# Berry curvature of the massive Dirac valleys in a dichalcogenide monolayer

**Model.** Near the two corners of the hexagonal Brillouin zone, labelled $\tau=+1$ ($K$) and $\tau=-1$ ($K'$), take

$$H_\tau(\mathbf k)=at(\tau k_x\sigma_x+k_y\sigma_y)+\frac D2\,\sigma_z .$$

- $\mathbf k$ is measured from the corner. The lattice constant $a$, the hopping energy $t$ and the gap $D$ are positive.
- The Pauli matrices act on two orbital basis states that do not depend on $\mathbf k$. Spin enters as a twofold degeneracy.
- $|c\rangle$ is the upper (conduction) state, $|v\rangle$ the lower (valence) state.

**Sign convention.** For a normalised state $|u\rangle$ that is smooth in $\mathbf k$,

$$\mathbf A=i\langle u|\nabla_{\mathbf k}u\rangle,\qquad \Omega=\partial_xA_y-\partial_yA_x,\qquad \partial_j=\partial/\partial k_j .$$

A new phase, $|u\rangle\to e^{i\chi}|u\rangle$, changes $\mathbf A$ by $-\nabla\chi$. The curl of a gradient vanishes, so $\Omega$ stays the same. The elementary charge is $e>0$, and an electron carries $-e$.

## Problem 1: Bands and projectors

Find the energies of $H_\tau$ and the projectors on its two states.

**Solution.** Write $H_\tau=\mathbf d\cdot\boldsymbol\sigma$ with

$$\mathbf d=(\tau atk_x,\;atk_y,\;D/2).$$

Different Pauli matrices anticommute and each squares to one. Hence $H_\tau^2=|\mathbf d|^2$, and with $\tau^2=1$

$$E_{c,v}=\pm\varepsilon,\qquad \varepsilon(k)=\sqrt{\frac{D^2}{4}+a^2t^2k^2}.$$

The bands are separated by $2\varepsilon$, whose minimum is $D$ at $k=0$. Both valleys have the same energies.

With the unit vector $\mathbf n=\mathbf d/\varepsilon$ the projectors are

$$P_c=\tfrac12(1+\mathbf n\cdot\boldsymbol\sigma),\qquad P_v=\tfrac12(1-\mathbf n\cdot\boldsymbol\sigma).$$

The sign of $\tau$ enters through $n_x$, while $n_z=D/(2\varepsilon)$ is common to both valleys.

## Problem 2: Curvature from interband matrix elements

Express $\Omega_c$ by matrix elements of $\partial_jH$, so that no derivative of a state remains.

**Solution.** Insert $\mathbf A$ into the definition. The mixed second derivatives cancel:

$$\Omega_c=i\big(\langle\partial_xc|\partial_yc\rangle-\langle\partial_yc|\partial_xc\rangle\big)=-2\,\mathrm{Im}\,\langle\partial_xc|\partial_yc\rangle .$$

Put $1=|c\rangle\langle c|+|v\rangle\langle v|$ between the two derivatives. Normalisation makes $\langle c|\partial_jc\rangle$ imaginary, so the $|c\rangle\langle c|$ term is a product of two imaginary numbers. It is real and drops out.

For the other term, differentiate $H|c\rangle=E_c|c\rangle$ and project on $\langle v|$:

$$\langle v|\partial_jc\rangle=\frac{\langle v|\partial_jH|c\rangle}{E_c-E_v}=\frac{\langle v|\partial_jH|c\rangle}{2\varepsilon}.$$

Therefore

$$\Omega_c=-\frac{2}{4\varepsilon^2}\,\mathrm{Im}\big[\langle c|\partial_xH|v\rangle\langle v|\partial_yH|c\rangle\big].$$

Exchanging $c$ and $v$ turns the bracket into its complex conjugate and leaves $4\varepsilon^2$ unchanged. Hence $\Omega_v=-\Omega_c$.

## Problem 3: The curvature of the valleys

Evaluate the bracket and obtain $\Omega_c(\mathbf k)$.

**Solution.** The derivatives are $\partial_xH=\tau at\,\sigma_x$ and $\partial_yH=at\,\sigma_y$. The bracket is a trace over projectors:

$$\langle c|\partial_xH|v\rangle\langle v|\partial_yH|c\rangle=\tau a^2t^2\,\mathrm{Tr}(P_c\sigma_xP_v\sigma_y).$$

Expand the projectors in powers of $\mathbf n$.

- Order zero: $\tfrac14\mathrm{Tr}(\sigma_x\sigma_y)=0$.
- First order: $\tfrac14\big[\mathrm{Tr}(\mathbf n\cdot\boldsymbol\sigma\,\sigma_x\sigma_y)-\mathrm{Tr}(\mathbf n\cdot\boldsymbol\sigma\,\sigma_y\sigma_x)\big]=\tfrac14(2in_z+2in_z)=in_z$.
- Second order: use $(\mathbf n\cdot\boldsymbol\sigma)\sigma_x(\mathbf n\cdot\boldsymbol\sigma)=2n_x\,\mathbf n\cdot\boldsymbol\sigma-\sigma_x$. The term is $-\tfrac14\cdot4n_xn_y=-n_xn_y$.

So

$$\mathrm{Tr}(P_c\sigma_xP_v\sigma_y)=-n_xn_y+in_z .$$

The imaginary part is $n_z=D/(2\varepsilon)$, and

$$\Omega_c=-\frac{\tau a^2t^2n_z}{2\varepsilon^2}=-\frac{\tau a^2t^2D}{4\varepsilon^3}.$$

With $8\varepsilon^3=(D^2+4a^2t^2k^2)^{3/2}$ this becomes

$$\boxed{\;\Omega_c(k)=-\tau\,\frac{2a^2t^2D}{(D^2+4a^2t^2k^2)^{3/2}}\;}$$

The curvature is an area. It depends on the length of $\mathbf k$ alone, although the real part $-n_xn_y$ depends on direction.

## Problem 4: Height, width and tail

Find the size at the band edge, the first correction in $k$, the wave number of half height and the behaviour at large $k$.

**Solution.** Set $x=2atk/D$. Then

$$\Omega_c=-\tau\,\frac{\Omega_0}{(1+x^2)^{3/2}},\qquad \Omega_0=\frac{2a^2t^2}{D^2}.$$

The size at the band edge is $\Omega_0$. For small $x$, $(1+x^2)^{-3/2}=1-\tfrac32x^2+\dots$, so

$$|\Omega_c|=\Omega_0\left(1-\frac{6a^2t^2k^2}{D^2}+\dots\right).$$

Half height requires $(1+x^2)^{3/2}=2$:

$$k_{1/2}=\frac{D}{2at}\sqrt{2^{2/3}-1}.$$

For $x\to\infty$ the curvature tends to $|\Omega_c|\to D/(4atk^3)$.

A smaller gap makes the peak higher as $D^{-2}$ and narrower as $D$. The peak height times the area $\pi k_{1/2}^2$ does not depend on $a$, $t$ or $D$.

## Problem 5: Flux through a disc

Obtain the curvature a second time, now from a Berry connection, and find its flux through a disc of radius $k$.

**Solution.** Use polar coordinates $(k,\varphi)$ and define $\cos\theta=n_z$ with $0\le\theta<\pi/2$. Since $d_x+id_y=\tau atk\,e^{i\tau\varphi}$, the conduction state is

$$|c\rangle=\begin{pmatrix}\cos(\theta/2)\\ \tau e^{i\tau\varphi}\sin(\theta/2)\end{pmatrix}.$$

It is smooth at $k=0$, where the lower entry vanishes linearly in $k_x$ and $k_y$. Its connection along the angle is

$$A_\varphi=i\langle c|\partial_\varphi c\rangle=-\tau\sin^2\frac\theta2=-\frac\tau2\left(1-\frac{D}{2\varepsilon}\right).$$

The radial part $i\langle c|\partial_kc\rangle$ is zero, because the entries change with $k$ by real factors and the norm is fixed. The curl in polar coordinates gives

$$\Omega_c=\frac1k\frac{dA_\varphi}{dk}=-\frac{\tau D}{4k\varepsilon^2}\frac{d\varepsilon}{dk}=-\frac{\tau a^2t^2D}{4\varepsilon^3},$$

in agreement with Problem 3. By Stokes' theorem the flux through the disc is

$$\Phi_\tau(k)=\int_0^{2\pi}A_\varphi\,d\varphi=-\tau\pi\left(1-\frac{D}{2\varepsilon(k)}\right).$$

This flux is the Berry phase of a conduction electron carried once anticlockwise around the circle.

For $k\to\infty$ the flux of the model's whole plane tends to $-\tau\pi$ for every $D>0$. As $D\to0^+$ the curvature at any fixed $k\neq0$ goes to zero. The same flux then gathers at the valley point.

## Problem 6: Why the valleys are opposite

Derive the sign change between the valleys from a symmetry, without the explicit curvature.

**Solution.** Complex conjugation reverses $\sigma_y$ and leaves $\sigma_x,\sigma_z$ unchanged. Hence

$$H_\tau(\mathbf k)^*=at(\tau k_x\sigma_x-k_y\sigma_y)+\frac D2\sigma_z=H_{-\tau}(-\mathbf k).$$

This is time reversal for the orbital part of the model. The state in valley $-\tau$ at $-\mathbf k$ can thus be chosen as the conjugate of the state in valley $\tau$ at $\mathbf k$.

In $-2\,\mathrm{Im}\langle\partial_xc|\partial_yc\rangle$, conjugation gives a factor $-1$. The reversal of $\mathbf k$ gives two factors $-1$, one from each derivative. So

$$\Omega_{c,-\tau}(-\mathbf k)=-\Omega_{c,\tau}(\mathbf k).$$

The curvature depends on $|\mathbf k|$ alone, which gives $\Omega_{c,-\tau}(k)=-\Omega_{c,\tau}(k)$. If both valleys are filled up to the same energy, their fluxes cancel.

## Problem 7: Transverse velocity in an electric field

A uniform field $F$ points along $+x$. Find the transverse velocity that the curvature gives to a conduction electron, to first order in $F$.

**Solution.** Represent the field by a uniform vector potential. The wave vector then moves as $\hbar\dot k_x=-eF$, with $\dot k_y=0$. Write the state, up to a phase, as $|c\rangle+b|v\rangle$. The Schrödinger equation projected on $\langle v|$ reads, to first order in $\dot k_x$,

$$i\hbar\dot b+i\hbar\dot k_x\langle v|\partial_xc\rangle=-2\varepsilon b .$$

Take the solution that follows the field without free oscillation. Its $\dot b$ is of second order, so

$$b=-\frac{i\hbar\dot k_x}{2\varepsilon}\langle v|\partial_xc\rangle .$$

The velocity operator is $\partial_yH/\hbar$. Its mean value is the band term $\partial_yE_c/\hbar$ plus

$$v_y^{\Omega}=\frac2\hbar\mathrm{Re}\big[b\,\langle c|\partial_yH|v\rangle\big]=2\dot k_x\,\mathrm{Im}\langle\partial_yc|\partial_xc\rangle=\dot k_x\Omega_c .$$

The second step used $\langle c|\partial_yH|v\rangle=2\varepsilon\langle\partial_yc|v\rangle$ from Problem 2. With $\dot k_x=-eF/\hbar$,

$$v_y^{\Omega}=-\frac{eF}{\hbar}\Omega_c .$$

Since $\Omega_c$ is negative at $K$, electrons there drift towards $+y$. Those at $K'$ drift towards $-y$.

## Problem 8: Transverse current of one valley

At zero temperature, conduction electrons of sheet density $N$ fill equal discs in both valleys, with two degenerate spin states. Each disc is centred on its valley point. Find the transverse current density that these electrons carry in one valley.

**Solution.** Two valleys and two spins give $N=4\cdot\pi k_F^2/(2\pi)^2$, so $k_F=\sqrt{\pi N}$. The band velocities cancel over a centred disc. The curvature term leaves

$$j_{y,\tau}=-2e\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,v_y^\Omega=\frac{e^2F}{2\pi^2\hbar}\,\Phi_\tau(k_F).$$

Insert the flux of Problem 5 and $h=2\pi\hbar$:

$$j_{y,\tau}=-\tau\,\frac{e^2}{h}\left(1-\frac{D}{2\varepsilon_F}\right)F,\qquad \varepsilon_F=\varepsilon(k_F).$$

The sum over the valleys is zero. The difference $j_{y,+}-j_{y,-}$ is twice the value at $K$: a valley current without a net transverse charge current from these electrons.

To first order in $N$ the bracket is $2\pi Na^2t^2/D^2=\pi N\Omega_0$.

## Problem 9: A model MoS₂ monolayer

Apply the results to a two-band model of a MoS₂ monolayer with assumed parameters $a=$ 0.319 nm, $t=$ 1.10 eV and $D=$ 1.66 eV. The channel holds $N=$ 10¹³ cm⁻² conduction electrons, filled as in Problem 8. The field along the channel is $F=$ 10⁶ V/m.

**Solution.** *Band edge.* The product $at$ is 0.351 eV nm. The size of the curvature is

$$\Omega_0=\frac{2a^2t^2}{D^2},$$

which equals 0.0894 nm², or 8.94 Å². The conduction band has the negative sign at $K$ and the positive sign at $K'$. The valence band has the reverse.

*Filled disc.* The Fermi wave number is $k_F=\sqrt{\pi N}=$ 0.560 nm⁻¹. The Fermi level lies $\varepsilon_F-D/2=$ 23.0 meV above the band edge. The half-height wave number $k_{1/2}$ is larger than $k_F$, so every filled state has more than half of the peak curvature.

The wave number $k$ is varied in the plot of $\Omega_c$ for both valleys, with $a=$ 0.319 nm, $t=$ 1.10 eV and $D=$ 1.66 eV held fixed. The two curves are mirror images, largest in size at the band edge and falling towards zero at large $k$. The filled states lie to the left of $k_F$, where the curvature is still close to its peak.

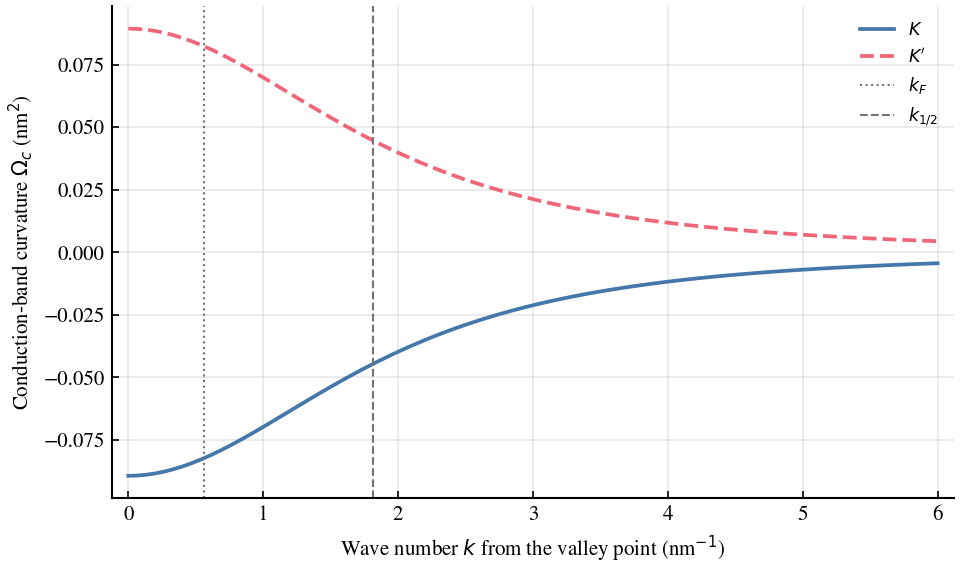

| Wave number | $k$ (nm⁻¹) | $\Omega_c$ at $K$ (nm²) | $\Omega_c$ at $K'$ (nm²) |
|---|---|---|---|
| Band edge | 0 | −0.0894 | 0.0894 |
| $k_F$ | 0.560 | −0.0823 | 0.0823 |
| $k_{1/2}$ | 1.81 | −0.0447 | 0.0447 |

*Berry phase.* Once around the Fermi circle at $K$ a conduction electron collects $\Phi_+(k_F)=$ −0.0847 rad. At $K'$ the phase has the opposite sign.

*Transverse drift.* An electron at the band edge of $K$ has $v_y^\Omega=eF\Omega_0/\hbar=$ 136 m/s. Its partner at $K'$ has the same speed towards $-y$.

*Valley current.* The bracket $1-D/(2\varepsilon_F)$ is 0.0269. The conduction electrons at $K$ carry $j_{y,+}=$ −1.04 A/m and those at $K'$ carry the opposite current. Their difference is −2.09 A/m.

These values belong to the two-band model with the assumed $a$, $t$ and $D$. At fixed $at$, a gap larger by a factor $s$ lowers the band-edge curvature and the drift there by $s^2$.